# How does the focus of a sliding cubic pair respond to changes?

A laser writer at $\lambda$ = 266 nm corrects its focus with two complementary fused silica plates that slide across the beam. I want the sign and size of the response when I change, one at a time, the travel, the index, the objective, the centring and the match of the plates.

## Premises and baseline

A collimated beam runs along $+z$ in surroundings of index 1. I take the plates as thin: a ray crosses both at the same $(x,y)$, in the front focal plane of an ideal paraxial objective of focal length $F$. In that plane the plates cover a centred stop of radius $a$.

With $f(x,y)=xy^2+x^3/3$, I shift the first plate by $d$ towards $-x$ and the second by $d$ towards $+x$. Their thicknesses are

$$t_1=t_0+Af(x+d,y),\qquad t_2=t_0-Af(x-d,y).$$

Writing $r^2=x^2+y^2$, I expand

$$f(x\pm d,y)=f(x,y)\pm d\,r^2+d^2x\pm d^3/3 .$$

The cubic and linear terms in $x,y$ cancel in $t_1+t_2$, so the optical path added by the profiles is

$$W=(n-1)(t_1+t_2-2t_0)=Kr^2+\tfrac23(n-1)Ad^3,\qquad K=2(n-1)Ad .$$

This is defocus plus a constant, with no higher aberration under these premises.

A ray at height $x$ leaves the pair with slope $\partial W/\partial x=2Kx$. At a distance $z$ beyond the back focal plane its height is

$$X=F\,\frac{\partial W}{\partial x}-\frac{z\,x}{F},$$

and likewise in $y$. All rays meet at

$$\Delta z=2KF^2=4(n-1)A\,d\,F^2 .$$

Positive $Ad$ makes the pair thicker at the rim, a diverging lens, and moves the focus away from the objective. I define the depth of focus $\delta$ as the shift for which $Ka^2=\lambda/4$, so $\delta=\lambda F^2/(2a^2)$.

My numbers belong to a model with the assumed values $n$ = 1.5 for the glass, $A$ = 0.0001 mm⁻², $F$ = 10 mm and $a$ = 2 mm. At $d$ = 0.5 mm I get $\Delta z$ = 10 µm and $\delta$ = 3.33 µm. Each change below starts from this baseline.

## 1. I reverse and double the travel

*Reasoning.* The pair becomes thicker at the centre and converges. Since $K$ is linear in $d$, the focus should lie twice as far from the back focal plane, on the objective's side. The constant in $W$ is multiplied by $-8$, but it has no gradient and bends no ray.

*Calculation.* At $d$ = −1 mm, $\Delta z$ = −20 µm. The slope is 20 µm per millimetre of travel of each plate.

## 2. I raise the index

*Reasoning.* The glass replaces a medium of index 1, so the response follows $n-1$. The shift should grow, by a fraction $n/(n-1)$ times the fractional rise of $n$.

*Calculation.* An assumed $n$ = 1.51 is a rise of 0.67 %. It gives $\Delta z$ = 10.2 µm, a rise of 2.0 %.

## 3. I double the focal length at fixed stop

*Reasoning.* The plates give the same ray slopes as before. In the back focal plane each ray is twice as far from the axis and approaches it half as steeply, so $\Delta z$ should quadruple. The ratio $\Delta z/\delta=4Ka^2/\lambda$ contains no $F$ and should stay put.

*Calculation.* With $F$ = 20 mm, $\Delta z$ = 40 µm and $\delta$ = 13.3 µm. Their ratio is 3.01, as at the baseline.

The focus shift $\Delta z$ is plotted against the travel $d$ for $F$ = 10 mm and $F$ = 20 mm, with $n$ = 1.5 and $A$ = 0.0001 mm⁻² held fixed. Both lines pass through the origin, so reversing the travel carries the focus to the other side of the back focal plane. Doubling the focal length quadruples the slope, from 20 to 80 µm per millimetre.

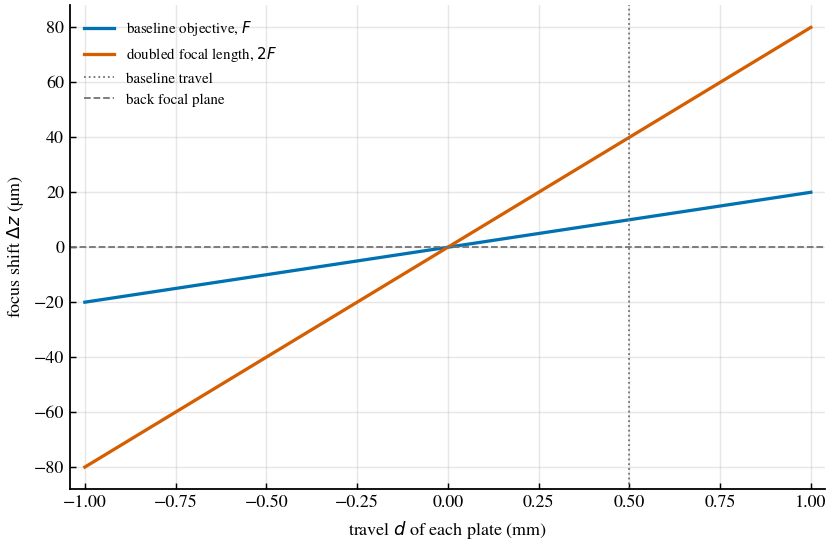

## 4. I displace both plates by $s$ along $+x$

*Reasoning.* The curvature of $W$ is unchanged, so the focus keeps its depth. The diverging lens is now centred at $x=s$ and bends the axial ray away from that point. The spot should move towards $-x$.

*Calculation.* The slope becomes $4(n-1)Ad\,(x-s)$, and the rays meet at the same $\Delta z$, at the height

$$\Delta x=-2KFs=-\frac{s}{F}\,\Delta z .$$

For $s$ = 0.2 mm, $\Delta x$ = −200 nm. Holding the first plate centred and moving the second by $2d$ is the case $s=d$. Then $\Delta x=-4(n-1)AFd^2$, which is −500 nm here and keeps its sign when the travel is reversed.

## 5. I make the second profile too strong

*Reasoning.* Let its amplitude be $A(1+\varepsilon)$. Each plate supplies half of $K$, so the focus shift should grow by the fraction $\varepsilon/2$. The cubic terms no longer cancel and should leave an aberration independent of $d$.

*Calculation.* The extra path is $-\varepsilon(n-1)Af(x-d,y)$. Its $r^2$ term gives $\Delta z=4(n-1)AdF^2(1+\varepsilon/2)$. With $x=a\rho\cos\varphi$ and $y=a\rho\sin\varphi$, its cubic part follows from

$$f=\frac{a^3}{6}\left[(3\rho^3-2\rho)\cos\varphi-\rho^3\cos3\varphi\right]+\frac{a^3}{3}\rho\cos\varphi .$$

The bracket holds the Zernike coma and trefoil polynomials. Over the stop they are orthogonal to each other and to constant, tilt and defocus, and each has mean square $1/8$. With constant, tilt and defocus removed, the root-mean-square path error is

$$\sigma=\frac{|\varepsilon|(n-1)|A|a^3}{12}.$$

For $\varepsilon$ = 0.05, the focus shift is 10.2 µm and $\sigma$ = 1.67 nm, or 0.0063 wavelengths. Dividing the travel by $1+\varepsilon/2$ restores the baseline focus shift and leaves $\sigma$ unchanged.